# Five harmonics of 5 MHz in oxygen: electrode amplitude and symmetry from the self-bias

## What I have and what I want

I drive an oxygen discharge between two electrodes with $N$ consecutive harmonics of 5 MHz, with $N$ running from 1 to 5, so the highest frequency is 25 MHz. A blocking capacitor lets a dc self-bias $\eta$ develop on the powered electrode. For each $N$ I set in-phase cosines at the generator with the amplitudes

$$V_k^{\rm set}=\frac{2(N+1-k)}{N(N+1)}\,V_{\rm set},\qquad k=1,\dots,N .$$

They add up to the same total $V_{\rm set}$ = 200 V for every $N$. For $N=5$ the five settings are 66.7, 53.3, 40.0, 26.7 and 13.3 V.

The readings below are made up for this exercise and rounded to a tenth of a volt. Their errors are independent, with zero mean and a standard deviation $s$ = 0.8 V.

| $N$ | highest frequency (MHz) | bias reading $y_N$ (V) |
|---|---|---|
| 1 | 5 | 0.6 |
| 2 | 10 | −47.2 |
| 3 | 15 | −61.3 |
| 4 | 20 | −70.5 |
| 5 | 25 | −73.9 |

Two parameters are unknown: the total amplitude $V$ that arrives at the electrode, or equivalently the transmission $g=V/V_{\rm set}$, and the symmetry parameter $\varepsilon$ of the discharge, defined next.

## Bias from the two extremes of the waveform

Let $\phi(t)$ be the rf voltage of the powered electrode against ground, without its dc part. Its maximum is $M$ and its minimum is $-m$, with $M,m>0$. Let $u_p\ge 0$ and $u_g\ge 0$ be the voltage drops from the plasma to the powered and to the grounded electrode. I neglect the voltage across the plasma bulk, so

$$\phi+\eta=u_g-u_p .$$

My second premise is that each sheath voltage falls to zero when the other peaks: $u_p=0$ at the maximum of $\phi$, and $u_g=0$ at the minimum. With the peak values $\hat u_g$ and $\hat u_p$,

$$M+\eta=\hat u_g,\qquad m-\eta=\hat u_p,\qquad \varepsilon\equiv\frac{\hat u_g}{\hat u_p}.$$

Inserting the first two relations into the third gives $M+\eta=\varepsilon(m-\eta)$, hence

$$\eta=-\frac{M-\varepsilon m}{1+\varepsilon}.$$

I call the reactor symmetric when $\varepsilon=1$. Then $\eta=-(M-m)/2$. For given $M$ and $m$, the gas and the fundamental frequency can enter the relation for $\eta$ only through $\varepsilon$.

## How much bias can N harmonics make?

Write $x=\omega t$ and

$$\phi(x)=\sum_{k=1}^{N}V_k\cos(kx+\theta_k),\qquad V_k\ge 0,\qquad V=\sum_{k=1}^N V_k .$$

I sample $\phi$ at the $N+1$ equally spaced points $x_0+2\pi j/(N+1)$. For $1\le k\le N$ the phase factors $e^{2\pi i jk/(N+1)}$ sum to zero over $j=0,\dots,N$, so the samples sum to zero as well:

$$\phi(x_0)=-\sum_{j=1}^{N}\phi\!\left(x_0+\frac{2\pi j}{N+1}\right)\le N m .$$

Choosing $x_0$ at the maximum gives $M\le Nm$. The same argument for $-\phi$ gives $m\le NM$. Neither $M$ nor $m$ can exceed $V$. In a symmetric reactor with $M\ge m$,

$$|\eta|=\frac{M-m}{2}\le\frac{M}{2}\left(1-\frac1N\right)\le\frac V2\left(1-\frac1N\right),$$

and for $m>M$ the two letters trade places. This is the Fejér bound on the self-bias:

$$\boxed{\,|\eta|\le\frac V2\left(1-\frac1N\right)\,}$$

**Which waveform reaches it?** Take $N\ge2$ and negative bias. Equality requires $M=V$ and $\phi=-m$ at all $N$ sample points other than $x_0$. There the nonnegative function $\phi+m$ vanishes without changing sign, so each zero is at least double. That makes $2N$ zeros, as many as a nonzero trigonometric polynomial of degree $N$ can have in one period, and they fix it up to a factor. The Fejér kernel has exactly these zeros:

$$1+2\sum_{k=1}^{N}\left(1-\frac{k}{N+1}\right)\cos kx=\frac{1}{N+1}\left[\frac{\sin\frac{(N+1)x}{2}}{\sin\frac x2}\right]^2 .$$

Subtracting its mean and scaling the peak to $V$ gives

$$V_k=\frac{2V(N+1-k)}{N(N+1)},\qquad M=V,\qquad m=\frac VN .$$

So the amplitudes I set are the optimal ones, and they are unique up to a shift in time. Reversing the sign of the waveform gives the same bound with positive bias.

## Turning the readings into a straight line

For the inversion I first leave $\varepsilon$ free, but take it to be the same for all five waveforms. I also take the path from generator to electrode to scale all harmonics by the same $g$ and to delay them by the same time. Then the electrode sees the Fejér waveform with total amplitude $V=gV_{\rm set}$, and with $M=V$ and $m=V/N$

$$\eta_N=-\frac{V}{1+\varepsilon}+\frac{\varepsilon V}{1+\varepsilon}\,\frac1N\equiv a+\frac bN .$$

The bias is linear in $1/N$. The two unknowns follow from intercept and slope:

$$V=b-a,\qquad \varepsilon=-\frac ba .$$

With $x_N=1/N$, the mean $\bar x$ and $S=\sum_N(x_N-\bar x)^2$, least squares gives

$$b=\frac1S\sum_{N=1}^5(x_N-\bar x)\,y_N,\qquad a=\bar y-b\bar x .$$

Here $\bar x$ = 0.4567 and $S$ = 0.4209. I get $a$ = -93.19 V and $b$ = 93.56 V, hence

- $V$ = 186.7 V,
- $\varepsilon$ = 1.004.

## Errors of the two-parameter fit

The slope and the mean reading have uncorrelated errors, because the weights $x_N-\bar x$ sum to zero. Their variances are $s^2/S$ and $s^2/5$. I therefore express everything through $\delta b$ and $\delta\bar y$, using $\delta a=\delta\bar y-\bar x\,\delta b$:

$$\delta V=(1+\bar x)\,\delta b-\delta\bar y .$$

For the symmetry parameter, $a<0$, and to first order in the errors

$$\delta\varepsilon=\frac{\delta b+\varepsilon\,\delta a}{|a|}=\frac{(1-\varepsilon\bar x)\,\delta b+\varepsilon\,\delta\bar y}{|a|}.$$

Squaring and averaging,

$$\sigma_V^2=s^2\left[\frac15+\frac{(1+\bar x)^2}{S}\right],\qquad
\sigma_\varepsilon^2=\frac{s^2}{a^2}\left[\frac{\varepsilon^2}{5}+\frac{(1-\varepsilon\bar x)^2}{S}\right],$$

$$\mathrm{cov}(V,\varepsilon)=\frac{s^2}{|a|}\left[\frac{(1+\bar x)(1-\varepsilon\bar x)}{S}-\frac{\varepsilon}{5}\right].$$

The numbers are $\sigma_V$ = 1.8 V and $\sigma_\varepsilon$ = 0.008, with a correlation coefficient $\rho$ = 0.77. The positive sign means that a fit which errs towards large $V$ tends to err towards large $\varepsilon$ too.

Does a straight line describe the readings? The sum of squared residuals divided by $s^2$ is 3.1. For Gaussian errors its expected value is 3 (five readings less two parameters) and its standard deviation is $\sqrt6$. The fit lies within one standard deviation of that expectation, so I keep the model.

The plot below shows the five readings against $1/N$ with the fitted line and, for comparison, the negative Fejér bound of a symmetric reactor that receives the full $V_{\rm set}$ = 200 V. The readings follow the fitted line, which moves away from this bound as harmonics are added, towards small $1/N$.

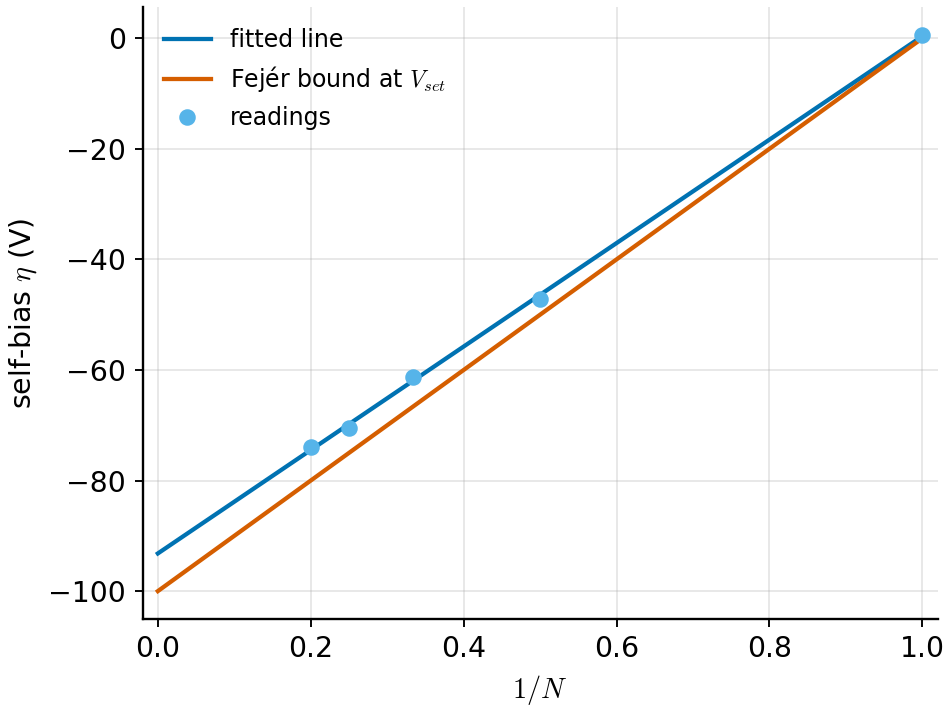

The deviation of $\varepsilon$ from 1 is smaller than $\sigma_\varepsilon$. The readings are compatible with a symmetric reactor.

## Imposing symmetry

With $\varepsilon=1$ the model has one parameter. Each noise-free reading sits on the Fejér bound:

$$\eta_N=-\frac V2u_N,\qquad u_N=1-\frac1N .$$

Minimising $\sum_N(y_N+Vu_N/2)^2$ over $V$ yields

$$V_s=-\frac{2\sum_N u_Ny_N}{\sum_N u_N^2},\qquad \sigma_s=\frac{2s}{\sqrt{\sum_N u_N^2}} .$$

I find $V_s$ = 186.0 V with $\sigma_s$ = 1.2 V. The transmission is $g$ = 0.930 with a standard error of 0.006.

| $N$ | reading (V) | symmetric model (V) | difference (V) |
|---|---|---|---|
| 1 | 0.6 | 0 | 0.6 |
| 2 | −47.2 | -46.5 | -0.7 |
| 3 | −61.3 | -62.0 | 0.7 |
| 4 | −70.5 | -69.8 | -0.7 |
| 5 | −73.9 | -74.4 | 0.5 |

The error has shrunk from $\sigma_V$ to $\sigma_s$. I can trace this to the correlation: fixing one parameter of a linearised least-squares fit multiplies the variance of the other by $1-\rho^2$. With $\varepsilon=1$ in the coefficients above, $\sigma_V^2(1-\rho^2)$ equals $4s^2/\sum_N u_N^2$, which is $\sigma_s^2$.

The differences with $N=2$ and $N=4$ are negative: those readings lie beyond the bound computed from $V_s$. This doesn't contradict the theorem. The condition for the minimum is $\sum_N u_N(y_N+V_su_N/2)=0$, so unless all differences with $N\ge2$ vanish, some must be negative. The bound holds for the true bias and the true $V$, and both excesses are smaller than $s$.

## Errors that don't average out

**Offset of the dc reading.** Suppose every reading carries the same offset $d$. The line becomes

$$a=-\frac V{1+\varepsilon}+d,\qquad b=\frac{\varepsilon V}{1+\varepsilon}.$$

Two fitted numbers can't fix the three unknowns $V$, $\varepsilon$ and $d$. If I ignore the offset, the two-parameter fit shifts by $\delta V=-d$ and, to first order, $\delta\varepsilon=\varepsilon d/|a|$. For an assumed offset of 0.5 V the shift in $\varepsilon$ is 0.0054.

If I have independent grounds for $\varepsilon=1$, the offset becomes measurable. Then $d=a+b$, the value of the fitted line at $N=1$, with variance $s^2[1/5+(1-\bar x)^2/S]$. The data give $d$ = 0.4 V with a standard error of 0.8 V, compatible with zero.

**Any bounded systematic error.** Let the readings have errors $\delta_N$ with $|\delta_N|\le d$ and arbitrary signs. In the symmetric fit

$$|\delta V_s|=\frac{2\left|\sum_N u_N\delta_N\right|}{\sum_N u_N^2}\le 2d\,\frac{\sum_N u_N}{\sum_N u_N^2}.$$

With the same assumed 0.5 V this is at most 1.4 V. A common offset reaches the limit, because all $u_N$ are nonnegative.

**Gain of the dc reading.** A relative gain error $\kappa$ multiplies $a$ and $b$ by $1+\kappa$. It passes in full into $V$ and $g$, and cancels from $\varepsilon$.

## What if the harmonics are not transmitted equally?

Here the bound does more than supply a fitting formula. Let harmonic $k$ arrive with its own factor $g_k$ and its own phase, the same $g_k$ for every waveform, and keep $\varepsilon=1$. The electrode waveform is then no longer the optimal one, but the theorem still applies to it with the amplitude that actually arrives:

$$-\frac{2\eta_N}{u_N}\le\sum_{k=1}^N g_kV_k^{\rm set}\le g_{\max}V_{\rm set}\qquad(N\ge2).$$

My estimate is a weighted mean of the left-hand sides,

$$V_s=\sum_{N=2}^5 w_N\left(-\frac{2y_N}{u_N}\right),\qquad w_N=\frac{u_N^2}{\sum_{N'}u_{N'}^2},$$

with positive weights that sum to 1. Averaged over reading errors of zero mean, $V_s/V_{\rm set}$ therefore can't exceed $g_{\max}$. Wrong amplitudes and phases push the inferred transmission down from $g_{\max}$, never above it. The error is one-sided.

An example shows the size of such a mistake. Suppose the electrode received five equal in-phase amplitudes $V/5$. At $x=3\pi/11$,

$$\sum_{k=1}^5\cos kx=-\frac12-\frac{1}{2\sin(3\pi/22)},$$

so $m$ is at least 0.341 $V$, against $V/5$ for the optimal waveform. The bias magnitude $(V-m)/2$ is then at most 0.330 $V$. If I read this bias as that of the Fejér waveform, I'd infer at most 0.824 of the true $V$.

## How many harmonics must have arrived?

The bound also works without a fit. Suppose I know that the total amplitude at the electrode doesn't exceed $V_{\rm set}$, and that $\varepsilon=1$. With no harmonic above the third, the bias magnitude could be at most $V_{\rm set}/3$ = 66.7 V. The reading at $N=5$ exceeds this by 9.0 standard deviations. With four harmonics the limit is $3V_{\rm set}/8$ = 75.0 V, which the reading doesn't exceed.

So the bias demonstrates that a harmonic at 20 MHz or above reached the electrode. It doesn't by itself demonstrate the one at 25 MHz.

## Result

Under equal transmission and symmetry, the electrode receives $V$ = 186.0 ± 1.2 V out of the 200 V set. The free fit gives $\varepsilon$ = 1.004 ± 0.008. For five harmonics the largest bias magnitude available at this amplitude is

$$|\eta|_{\max}=\frac V2\left(1-\frac15\right)=\frac{2V}{5},$$

which is 74.4 ± 0.5 V. The stated errors are the random ones; the systematic shifts derived above add to them.